# Reading a MOS varactor: what sets Q and what sets tuning

## The problem

Three varactors in 65 nm CMOS are candidates for a 60 GHz oscillator. Each has a gate of length $L$ and width $W$, and its channel is contacted on both sides by terminals tied together. The data below are made up for this exercise and rounded as readings would be. Loss in the gate electrode and in the contacts has been removed from them. The ± values are independent standard errors.

| Quantity | Gate length (nm) | Value |
|---|---|---|
| Largest capacitance per width, $C_1$ | $L_1$ = 65 | 1.45 ± 0.02 fF/µm |
| Largest capacitance per width, $C_2$ | $L_2$ = 400 | 6.51 ± 0.05 fF/µm |
| Smallest capacitance per width, $D_1$ | $L_1$ = 65 | 0.75 ± 0.02 fF/µm |
| Smallest capacitance per width, $D_2$ | $L_2$ = 400 | 2.09 ± 0.03 fF/µm |
| $Q_2$ at largest capacitance | $L_2$ = 400 | 14.3 ± 0.3 |
| $Q_3$ at largest capacitance | $L_3$ = 200 | 59 ± 4 |

The capacitances are read at 1 GHz and the $Q$ values at 60 GHz. Find the area capacitances $c_{\max}$ and $c_{\min}$, the edge capacitance $e$ per width on each side, and the channel sheet resistance $R_s$ at the bias of largest capacitance. We fit with $C_1$, $C_2$, $D_2$ and $Q_2$, and keep $D_1$ and $Q_3$ as checks.

## The model

Time dependence is $e^{j\omega t}$, and $Q=\operatorname{Im}Y/\operatorname{Re}Y$ for the small-signal admittance $Y$. The premises are:

- $R_s$ and the area capacitance $c$ are uniform along the channel at a given bias.
- The gate is an equipotential at $V$, and both contacts are at zero.
- $e$ is lossless and independent of bias and $L$.

Put $x=0$ at mid-channel. Ohm's law and charge conservation give the channel potential $\varphi$:

$$\varphi''=j\omega R_s c\,(\varphi-V),\qquad \varphi(\pm L/2)=0 .$$

With $k^2=j\omega R_s c$ the solution is

$$V-\varphi=V\,\frac{\cosh kx}{\cosh(kL/2)} .$$

Integrating the gate charging current $j\omega c(V-\varphi)$ over the length, and adding both edges, gives

$$\frac{Y}{W}=j\omega cL\,\frac{\tanh u}{u}+2j\omega e,\qquad u=\frac{kL}{2}.$$

Now use $\tanh u/u=1-u^2/3+\dots$ and keep first order in $\theta=\omega R_s cL^2$:

$$\frac{Y}{W}=j\omega(cL+2e)+\frac{\omega^2R_sc^2L^3}{12}.$$

The channel alone ($e=0$) has the intrinsic value

$$Q_{\rm int}=\frac{12}{\omega R_s cL^2}.$$

The terminals see the lossless edges in parallel, so the $Q$ of the whole device is larger:

$$Q=\frac{12\,(cL+2e)}{\omega R_s c^2L^3}=Q_{\rm int}\left(1+\frac{2e}{cL}\right).$$

The data contain this second quantity. Inserting them into the intrinsic formula would assign the effect of the edges to $R_s$.

## Inverting the data

At the bias of largest capacitance, $C=c_{\max}L+2e$ is a straight line in $L$. Its slope and intercept give

$$c_{\max}=\frac{C_2-C_1}{L_2-L_1},\qquad 2e=\frac{L_2C_1-L_1C_2}{L_2-L_1}.$$

The smallest capacitance has the same intercept, so

$$c_{\min}=\frac{D_2-2e}{L_2}.$$

Finally, the device $Q$ gives

$$R_s=\frac{12\,C_2}{\omega Q_2c_{\max}^2L_2^3}.$$

| Parameter | Inferred value |
|---|---|
| $c_{\max}$ | 15.1 ± 0.16 fF/µm² |
| $c_{\min}$ | 4.05 ± 0.099 fF/µm² |
| $e$ | 0.234 ± 0.013 fF/µm |
| $R_s$ | 992 ± 25 Ω per square |

## How the errors carry through

Write $\Delta=L_2-L_1$, and let $\sigma_X$ be the standard error of $X$. The first two parameters are linear in the data, so for independent errors

$$\sigma_{c_{\max}}^2=\frac{\sigma_{C_1}^2+\sigma_{C_2}^2}{\Delta^2},\qquad
\sigma_e^2=\frac{L_2^2\sigma_{C_1}^2+L_1^2\sigma_{C_2}^2}{4\Delta^2}.$$

$D_2$ does not enter $e$, hence

$$\sigma_{c_{\min}}^2=\frac{\sigma_{D_2}^2+4\sigma_e^2}{L_2^2}.$$

The errors of $c_{\max}$ and $e$ are correlated. An upward error in $C_1$ lowers the slope and raises the intercept, and an upward error in $C_2$ does the reverse:

$$\operatorname{cov}(c_{\max},e)=-\frac{L_2\sigma_{C_1}^2+L_1\sigma_{C_2}^2}{2\Delta^2}<0 .$$

For $R_s$, go back to the data before adding squares, because $C_2$ enters twice. To first order in the errors,

$$\frac{\delta R_s}{R_s}=\left(\frac1{C_2}-\frac2{C_2-C_1}\right)\delta C_2+\frac{2\,\delta C_1}{C_2-C_1}-\frac{\delta Q_2}{Q_2}.$$

The two contributions of $\delta C_2$ partly cancel. Adding the squares of the three terms gives a relative error of 2.5 %. Treating $C_2$ and $c_{\max}$ as independent would give 3.1 %. The largest of the three terms comes from $Q_2$, so a better reading of $Q_2$ is the first step towards a better $R_s$.

## Checking with the unused data

**Capacitance.** The edges cancel in the difference between largest and smallest capacitance, which must therefore be proportional to $L$. The quantity

$$\delta=(C_1-D_1)-\frac{L_1}{L_2}(C_2-D_2)$$

should vanish within its error. The data give −0.018 ± 0.030 fF/µm, which agrees with zero within one standard error.

**Quality factor.** Taking the ratio of two device $Q$ values removes $R_s$:

$$Q(L_3)=Q_2\,\frac{c_{\max}L_3+2e}{C_2}\left(\frac{L_2}{L_3}\right)^3 .$$

This predicts 61.3, and the reading 59 ± 4 agrees within its standard error.

**Truncation.** With the inferred parameters, the full $\tanh$ expression gives 14.33 at $L_2$, against the fitted 14.3. The difference is smaller than the standard error of $Q_2$.

## The trade-off

The tuning ratio is

$$T=\frac{c_{\max}L+2e}{c_{\min}L+2e},\qquad
\frac{dT}{dL}=\frac{2e\,(c_{\max}-c_{\min})}{(c_{\min}L+2e)^2}>0$$

for $e>0$ and $c_{\max}>c_{\min}$. At fixed bias and frequency, the device $Q$ obeys

$$\frac{d\ln Q}{d\ln L}=-2-\frac{2e}{cL+2e}<0 .$$

Shortening the gate therefore raises $Q$ and lowers $T$. The central values of the inferred parameters give, at 60 GHz and the bias of largest capacitance:

| $L$ (nm) | $Q_{\rm int}$ | Device $Q$ | $T$ |
|---|---|---|---|
| 65 | 503 | 742 | 1.98 |
| 200 | 53.1 | 61.3 | 2.73 |
| 400 | 13.3 | 14.3 | 3.11 |

These $Q$ values contain channel loss alone, as the data do. To choose a gate for a required ratio $T_0$, solve the expression for $T$:

$$L=\frac{2e\,(T_0-1)}{c_{\max}-T_0c_{\min}},\qquad 1<T_0<\frac{c_{\max}}{c_{\min}} .$$

Since $Q$ falls with $L$, this is the length of highest $Q$ among those that reach at least $T_0$. For a required ratio of 2.5 it is 141 nm, with a device $Q$ of 130. The upper bound on $T_0$ is 3.73, the limit of $T$ for a long gate.

The plot below shows the device $Q$ and $Q_{\rm int}$ against the tuning ratio as the gate length varies, at 60 GHz and the bias of largest capacitance, with the other inferred parameters held at their central values. Both fall steeply as the tuning ratio rises, and the factor between them, which is due to the edges, shrinks towards longer gates. The points mark the three gate lengths of the table, and the vertical line marks the required ratio of 2.5.

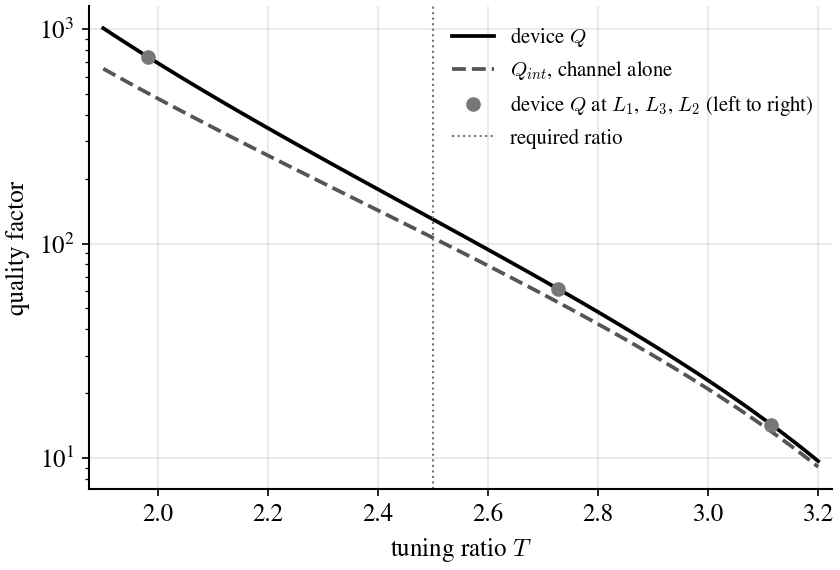

